# The Duan criterion for two oppositely oriented spins

## From spins to quadratures

**Student:** I have two caesium vapour cells whose collective spins point in opposite directions, and a sum of two variances is supposed to prove that they are entangled. But the Duan criterion is about positions and momenta. Where are those in a cell of atoms?

**Lecturer:** We build them from the spin. Set $\hbar=1$ and model each cell as $N$ atoms of spin $f$, restricted to the multiplet of largest total spin, $j=Nf$. The components obey $[J_Y,J_Z]=iJ_X$ and its cyclic permutations, and operators of different cells commute. Cell 1 is oriented along $+X$ and cell 2 along $-X$. Let $n_1$ and $n_2$ count the steps away from full orientation, so that $J_{X1}=j-n_1$ and $J_{X2}=-j+n_2$. Now define

$$x_1=\frac{J_{Y1}}{\sqrt j},\quad p_1=\frac{J_{Z1}}{\sqrt j},\quad x_2=\frac{J_{Y2}}{\sqrt j},\quad p_2=-\frac{J_{Z2}}{\sqrt j}.$$

The minus sign compensates for the reversed orientation, and both cells, $k=1,2$, obey

$$[x_k,p_k]=i\left(1-\frac{n_k}{j}\right).\tag{1}$$

**Student:** That is not $[x,p]=i$.

**Lecturer:** It has that limit. The operator $b_k=(x_k+ip_k)/\sqrt2$ is a spin ladder operator divided by $\sqrt{2j}$, and it lowers $n_k$ by one. With phases chosen to make its matrix elements positive,

$$b\,|n\rangle=\sqrt{n\left(1-\frac{n-1}{2j}\right)}\;|n-1\rangle .$$

As $j\to\infty$ at fixed $n$, the square root becomes $\sqrt n$ and (1) becomes $[x_k,p_k]=i$. I will call this limit the oscillator model. We can keep $j$ finite for the proof and for the first example.

## The general statement

**Lecturer:** For any real $a\neq0$, form the Einstein–Podolsky–Rosen (EPR) combinations and add their variances:

$$u=|a|x_1+\frac{x_2}{a},\qquad v=|a|p_1-\frac{p_2}{a},\qquad \Delta_a=\operatorname{Var}u+\operatorname{Var}v .$$

A state is separable if it is a mixture of products, $\rho=\sum_l w_l\,\rho_{1l}\otimes\rho_{2l}$, with probabilities $w_l$; the sum may be an integral. Otherwise it is entangled. The criterion says that in the oscillator model every separable state with finite second moments obeys

$$\Delta_a\ge a^2+\frac1{a^2}.\tag{2}$$

**Student:** That looks like the uncertainty relation, which entangled states must obey too.

**Lecturer:** Compare the two. For Hermitian $P$ and $Q$, the inequality of the arithmetic and geometric means, followed by Robertson's uncertainty relation, gives

$$\operatorname{Var}P+\operatorname{Var}Q\ge2\sqrt{\operatorname{Var}P\,\operatorname{Var}Q}\ge|\langle[P,Q]\rangle| .\tag{3}$$

In the oscillator model $[u,v]=i(a^2-1/a^2)$. At $a=1$, the uncertainty relation therefore demands $\Delta_1\ge0$, whereas separability demands $\Delta_1\ge2$. For that weight, $u$ and $v$ are the total spin components $J_{Y1}+J_{Y2}$ and $J_{Z1}+J_{Z2}$ divided by $\sqrt j$. Their commutator is $i(J_{X1}+J_{X2})/j$, in which the opposite orientations cancel.

**Student:** Then where does the 2 come from?

**Lecturer:** From applying (3) to each cell separately. In a product state, labelled $l$, the covariances between the cells vanish, so

$$\Delta_a^{(l)}=a^2(\operatorname{Var}_l x_1+\operatorname{Var}_l p_1)+\frac{\operatorname{Var}_l x_2+\operatorname{Var}_l p_2}{a^2}.$$

By (1) and (3), the sum of variances for cell $k$ is at least $1-\langle n_k\rangle_l/j$. The two contributions add, whatever the relative sign of the orientations.

**Student:** But I can correlate the cells classically. I draw a random number and tilt one spin by that amount and the other so as to cancel it in $u$. Why can that not reduce the variance?

**Lecturer:** Because of the law of total variance:

$$\operatorname{Var}u=\sum_l w_l\operatorname{Var}_l u+\sum_l w_l\big(\langle u\rangle_l-\langle u\rangle\big)^2 ,$$

and likewise for $v$. Your cancellation can make the second sum zero, but it cannot make it negative. The lower bound on the first sum is an average of quantities linear in the state. Writing $\bar n_k=\langle n_k\rangle$, we find for every separable state

$$\Delta_a\ge B_a\equiv a^2\left(1-\frac{\bar n_1}{j}\right)+\frac1{a^2}\left(1-\frac{\bar n_2}{j}\right).\tag{4}$$

In the oscillator model $B_a=a^2+1/a^2$, which proves (2). The fully oriented product state $|0,0\rangle$ has variance $1/2$ in each quadrature and attains the bound, so the bound cannot be raised.

**Student:** May I drop the terms in $1/j$ for real spins and just compare with 2?

**Lecturer:** Not for an arbitrary state. Orient both spins fully along $Y$. This is a product state with $\operatorname{Var}J_{Yk}=0$ and $\operatorname{Var}J_{Zk}=j/2$, so $\Delta_1=1$. It respects (4), because $\bar n_k=j$ makes $B_1=0$, but comparison with 2 would wrongly declare it entangled.

## The smallest model: two basis states

**Student:** So far nothing has violated the bound. What is the least I need?

**Lecturer:** Two product basis states, since a single one is separable. First let us reduce the variances to a few averages. The fixed total spin of each cell gives

$$x_k^2+p_k^2=\frac{j(j+1)-(j-n_k)^2}{j}=1+2n_k-\frac{n_k^2}{j}.$$

With $s$ the sign of $a$, the cross terms in $u^2+v^2$ are

$$2s\,(x_1x_2-p_1p_2)=2s\,(b_1b_2+b_1^\dagger b_2^\dagger).$$

Define the pair correlation $c=-\operatorname{Re}\langle b_1b_2\rangle$ and take a state in which all four quadratures have zero mean. When we subtract $B_a$, each cell leaves $2\bar n_k-\langle n_k(n_k-1)\rangle/j$, multiplied by its weight. The second term vanishes in the oscillator model. It also vanishes at any $j$ if no level above $n_k=1$ is occupied. In either case

$$\Delta_a-B_a=2\left(a^2\bar n_1+\frac{\bar n_2}{a^2}-2sc\right).\tag{5}$$

Now take

$$|\psi\rangle=\cos\theta\,|0,0\rangle-\sin\theta\,|1,1\rangle,\qquad 0\le\theta\le\frac\pi2 .$$

Each quadrature changes $n_1-n_2$ by one, so its mean vanishes in this state, as it does in any superposition of the states $|n,n\rangle$. Since $b|1\rangle=|0\rangle$ for every $j$, we have $\bar n_1=\bar n_2=\sin^2\theta$ and $c=\sin\theta\cos\theta$. Hence

$$\Delta_1-B_1=4\sin\theta\,(\sin\theta-\cos\theta).\tag{6}$$

This is negative for $0<\theta<\pi/4$. The excitation costs variance at second order in $\theta$, while the correlation saves variance at first order.

**Student:** There is no $j$ in (6). Does the number of atoms not matter?

**Lecturer:** The margin of violation is the same for every $j$, down to $j=1/2$. Both $\Delta_1$ and $B_1$ lie below their oscillator values by the same amount, $2\sin^2\theta/j$. In the oscillator model

$$\Delta_1=4-2\sqrt2\,\cos\left(2\theta-\frac\pi4\right),$$

whose minimum, at $\theta=\pi/8$, is $4-2\sqrt2=1.17$, against a bound of 2. For model cells with an assumed $N$ of 1.0 × 10¹² and an assumed spin $f=4$, the common shift at that angle is 7.3 × 10⁻¹⁴.

**Student:** The two cells have equal $n$ in that state. Perhaps the test just detects that agreement.

**Lecturer:** Remove the coherence and see. The mixture of $|0,0\rangle$ and $|1,1\rangle$ with probabilities $\cos^2\theta$ and $\sin^2\theta$ has the same populations and the same agreement, but $c=0$. At $\theta=\pi/8$ it gives $\Delta_1=2+4\sin^2\theta=2.59$ in the oscillator model. It is separable, and it lies above the bound.

**Student:** Then try $\theta=\pi/4$. The two Schmidt coefficients are equal, so the state is maximally entangled on these levels, and yet (6) gives zero. Your test misses it.

**Lecturer:** It does, and no other weight helps. With $\bar n_1=\bar n_2=c=1/2$, equation (5) gives $a^2+1/a^2-2s\ge0$. Rotating either spin about $X$ multiplies $\langle b_1b_2\rangle$ by a phase, which cannot increase $c$ here. The general statement is an implication in one direction: a violation proves entanglement. Your example proves that the converse fails for general states.

## More levels and the squeezed vacuum

**Student:** The uncertainty relation allowed $\Delta_1$ to approach zero. Why did we stop at 1.17?

**Lecturer:** Because we occupied two levels per cell. From here on I work in the oscillator model. Allow $d$ levels, with real normalised amplitudes $q_n$:

$$|\psi\rangle=\sum_{n=0}^{d-1}(-1)^nq_n|n,n\rangle,\qquad \bar n=\sum_n nq_n^2,\qquad c=\sum_n(n+1)q_nq_{n+1}.$$

Here $\bar n$ is the common value of $\bar n_1$ and $\bar n_2$, and $q_d=0$. By (5), $\Delta_1=2+4\bar n-4c$. This is the quadratic form of a symmetric tridiagonal matrix with entries $M_{nn}=4n+2$ and $M_{n,n+1}=-2(n+1)$, so its minimum is the lowest eigenvalue of $M$. Writing an eigenvalue as $2z$, we get

$$(n+1)q_{n+1}=(2n+1-z)q_n-nq_{n-1}.$$

That is the recurrence of the Laguerre polynomials, so $q_n\propto L_n(z)$, and $q_d=0$ requires $L_d(z)=0$. The minimum is twice the smallest zero of $L_d$:

| Levels $d$ | Minimum of $\Delta_1$ |
|---|---|
| 1 | 2 |
| 2 | 1.17 |
| 3 | 0.832 |
| 4 | 0.645 |
| 8 | 0.341 |

The first row is the product state on the bound, and the second is our two-state model.

**Student:** And where is the two-mode squeezed vacuum in this?

**Lecturer:** It uses the whole ladder, with geometric amplitudes $q_n=\sqrt{1-\lambda^2}\,\lambda^n$, where $\lambda=\tanh r$ and $r>0$ is the squeezing parameter. The geometric series and its derivative give

$$\bar n=\frac{\lambda^2}{1-\lambda^2}=\sinh^2r,\qquad c=\frac{\lambda}{1-\lambda^2}=\sinh r\cosh r .$$

Therefore

$$\Delta_1=2\cosh2r-2\sinh2r=2e^{-2r}.\tag{7}$$

The bound is violated for every $r>0$, and $\Delta_1$ tends to zero as $r$ grows. For an assumed $r=1$, each cell holds $\bar n=1.38$ excitations and $\Delta_1=0.271$. The sign of $a$ must match the state: $a=-1$ gives $2e^{2r}$ here, and gives $2e^{-2r}$ for the state without the factors $(-1)^n$.

**Student:** The geometric amplitudes came from nowhere. Why those?

**Lecturer:** They give the smallest $\Delta_1$ for a given mean excitation. The Cauchy–Schwarz inequality says

$$|\langle b_1b_2\rangle|^2\le\langle b_1b_1^\dagger\rangle\langle b_2^\dagger b_2\rangle=\bar n(\bar n+1),$$

and $c=\sinh r\cosh r$ attains it. Our two-state optimum has $\bar n=0.146$. A squeezed vacuum with the same $\bar n$ reaches $\Delta_1=0.947$, below the two-state value of 1.17.

## Loss

**Student:** Now let the spins relax. Surely a modest loss restores the bound.

**Lecturer:** We need a model of relaxation. Let each cell mix with its own reservoir oscillator $e_k$:

$$b_k\to\sqrt{\eta_k}\,b_k+\sqrt{1-\eta_k}\,e_k,\qquad 0\le\eta_k\le1 .$$

This preserves the canonical commutators. The reservoirs are independent of each other and of the cells, and each is in a thermal state of mean occupation $m$. For $m=0$ we have pure loss, which returns a cell to full orientation as $\eta_k\to0$. The reservoir amplitudes have zero mean, so all mixed averages vanish, and the squeezed vacuum turns into a state with

$$\bar n_k=\eta_k\sinh^2r+(1-\eta_k)m,\qquad c=\sqrt{\eta_1\eta_2}\,\sinh r\cosh r .\tag{8}$$

For symmetric pure loss, $\eta_1=\eta_2=\eta$ and $m=0$, both $\bar n$ and $c$ are multiplied by $\eta$. Equation (5) then gives

$$\Delta_1=2\left(\eta e^{-2r}+1-\eta\right).\tag{9}$$

The margin below the bound is $2\eta(1-e^{-2r})$, positive for every $\eta>0$. So pure loss shrinks the violation without removing it. It also sets a floor, $2(1-\eta)$, which no amount of squeezing can pass.

**Student:** You have used $a=1$ for every violation so far. What is the weight for?

**Lecturer:** For unequal cells. With pure loss and $\eta_1\ne\eta_2$,

$$\Delta_1-2=2\sinh r\left[(\eta_1+\eta_2)\sinh r-2\sqrt{\eta_1\eta_2}\cosh r\right],$$

so the equal-weight test fails once $\tanh r\ge2\sqrt{\eta_1\eta_2}/(\eta_1+\eta_2)$. Keep $r=1$ and assume $\eta_1=0.8$ and $\eta_2=0.05$. Then $\Delta_1=2.90$, above 2.

**Student:** So that state is separable?

**Lecturer:** We cannot conclude that before varying $a$. For positive $\bar n_1$ and $\bar n_2$, the sum $a^2\bar n_1+\bar n_2/a^2$ is smallest at $a^4=\bar n_2/\bar n_1$. For $c\ge0$ we take the positive root, and (5) becomes

$$\min_a(\Delta_a-B_a)=4\left(\sqrt{\bar n_1\bar n_2}-c\right).\tag{10}$$

Under pure loss the best weight has $a^4=\eta_2/\eta_1$, and the minimum is $-2\sqrt{\eta_1\eta_2}\,(1-e^{-2r})$. It is negative whenever both $\eta_k$ are positive. In our example $a=0.50$, the bound is 4.25, and $\Delta_a=3.90$. The state is entangled. The best weight scales down the cell that has kept more of its fluctuations, so that the other cell can cancel them more effectively.

## Where the bound is the true border

**Student:** I still have not seen a state become separable as it crosses the bound.

**Lecturer:** Warm the reservoirs. For symmetric loss and $m>0$, equations (5) and (8) give

$$\Delta_1=2\left[\eta e^{-2r}+(1-\eta)(2m+1)\right].\tag{11}$$

Since $\bar n_1=\bar n_2$, the best weight is $a=1$. The bound is violated when $\eta$ exceeds

$$\eta_*=\frac{2m}{2m+1-e^{-2r}} .$$

With $r=1$ and an assumed occupation $m=0.5$, the threshold of the model is $\eta_*=0.536$. Here are the lossless state and three assumed values of $\eta$:

| $\eta$ | $\Delta_1$ for $m=0$ | $\Delta_1$ for $m=0.5$ |
|---|---|---|
| 1 | 0.271 | 0.271 |
| 0.8 | 0.617 | 1.02 |
| 0.5 | 1.14 | 2.14 |
| 0.2 | 1.65 | 3.25 |

The last two entries of the right-hand column exceed 2.

**Student:** The test was also silent at $\theta=\pi/4$, and that state was entangled. Why should I believe that these two are not?

**Lecturer:** Because I can write them as mixtures of products. The first step is to show that they are Gaussian, meaning that their Wigner functions are Gaussian. Acting on the geometric series term by term, you find that $b_1+\lambda b_2^\dagger$ and $b_2+\lambda b_1^\dagger$ both annihilate the squeezed vacuum. With $p_k=-i\,\partial/\partial x_k$, these are two first-order differential equations, with the solution

$$\psi(x_1,x_2)\propto\exp\left[-\frac{e^{2r}}{4}(x_1+x_2)^2-\frac{e^{-2r}}{4}(x_1-x_2)^2\right].$$

This state is Gaussian. So are the thermal reservoirs, and both linear mixing and discarding the reservoirs preserve that form. A Gaussian state is fixed by its first and second moments. Ours has zero means, occupations $\bar n_k$, $\langle b_1b_2\rangle=-c$, and $\langle b_k^2\rangle=\langle b_1^\dagger b_2\rangle=0$.

Now prepare the cells in a product of coherent states $|\beta_1\rangle\otimes|\beta_2\rangle$, defined by $b_k|\beta_k\rangle=\beta_k|\beta_k\rangle$, with random amplitudes

$$\beta_1=\frac{\gamma}{a}+\delta_1,\qquad \beta_2=-a\gamma^*+\delta_2 .$$

Here $a$ is the best weight. The numbers $\gamma$, $\delta_1$ and $\delta_2$ are independent complex Gaussian variables with zero mean and uniformly distributed phase. Give them the mean squared moduli

$$\overline{|\gamma|^2}=c,\qquad \overline{|\delta_k|^2}=\bar n_k\left(1-\frac{c}{\sqrt{\bar n_1\bar n_2}}\right).$$

Normally ordered moments of this mixture are averages of the amplitudes. Using $a^2=\sqrt{\bar n_2/\bar n_1}$, we obtain $\overline{|\beta_k|^2}=\bar n_k$ and $\overline{\beta_1\beta_2}=-c$, while the means and the other second moments vanish. The mixture is Gaussian, since its Wigner function is a convolution of Gaussians. It is therefore the same state as ours.

**Student:** That is the random tilt I proposed earlier. But it seems to prove that every one of these states is separable.

**Lecturer:** A mean squared modulus cannot be negative. The recipe exists when $c\le\sqrt{\bar n_1\bar n_2}$, and by (10) that is the condition that no weight violates the bound. Take the warm entry at $\eta=0.5$. It has $\bar n=0.941$ and $c=0.907$, so each $\delta_k$ needs a mean squared modulus of 0.034, and the state is separable. At $\eta_*$ that quantity reaches zero. Above $\eta_*$ it would have to be negative, and there the violation of (2) rules out every other mixture of products too.

The variance sum $\Delta_1$ of (11) is plotted against $\eta$ at $r=1$, for pure loss and for warm reservoirs with $m=0.5$. Both lines rise from the lossless value 0.271 as $\eta$ falls, but under pure loss the bound of 2 is reached only at $\eta=0$. The warm line crosses it at $\eta_*=0.536$, and that state is entangled to the right of the crossing and separable to the left.

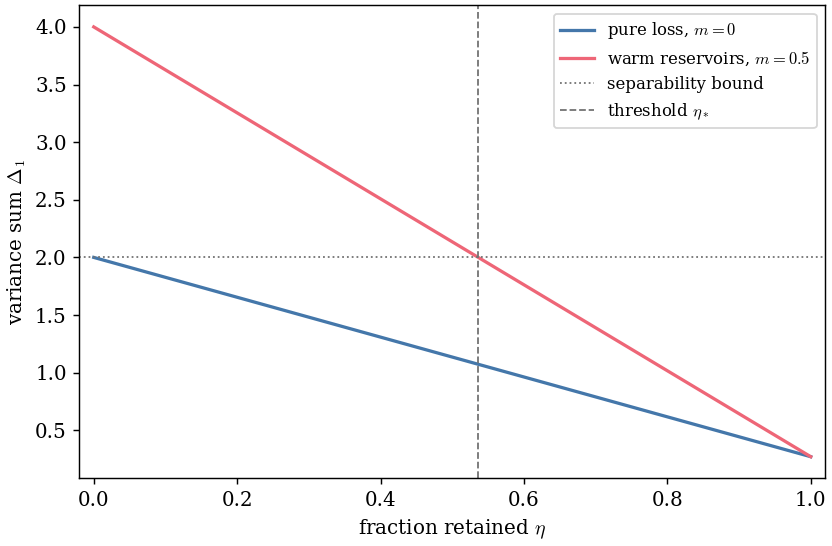

**Student:** So how much stronger is the result for this model than the general statement?

**Lecturer:** For an arbitrary state of two oscillators, a violation of (2) is sufficient for entanglement, and the two-state model at $\theta=\pi/4$ shows that it is not necessary. For the squeezed vacuum after mixing with thermal reservoirs, with both $\bar n_k$ positive, we have proved both directions. Such a state is entangled if and only if $c>\sqrt{\bar n_1\bar n_2}$, that is, if and only if $\operatorname{Var}u+\operatorname{Var}v<a^2+1/a^2$ for some real $a\ne0$.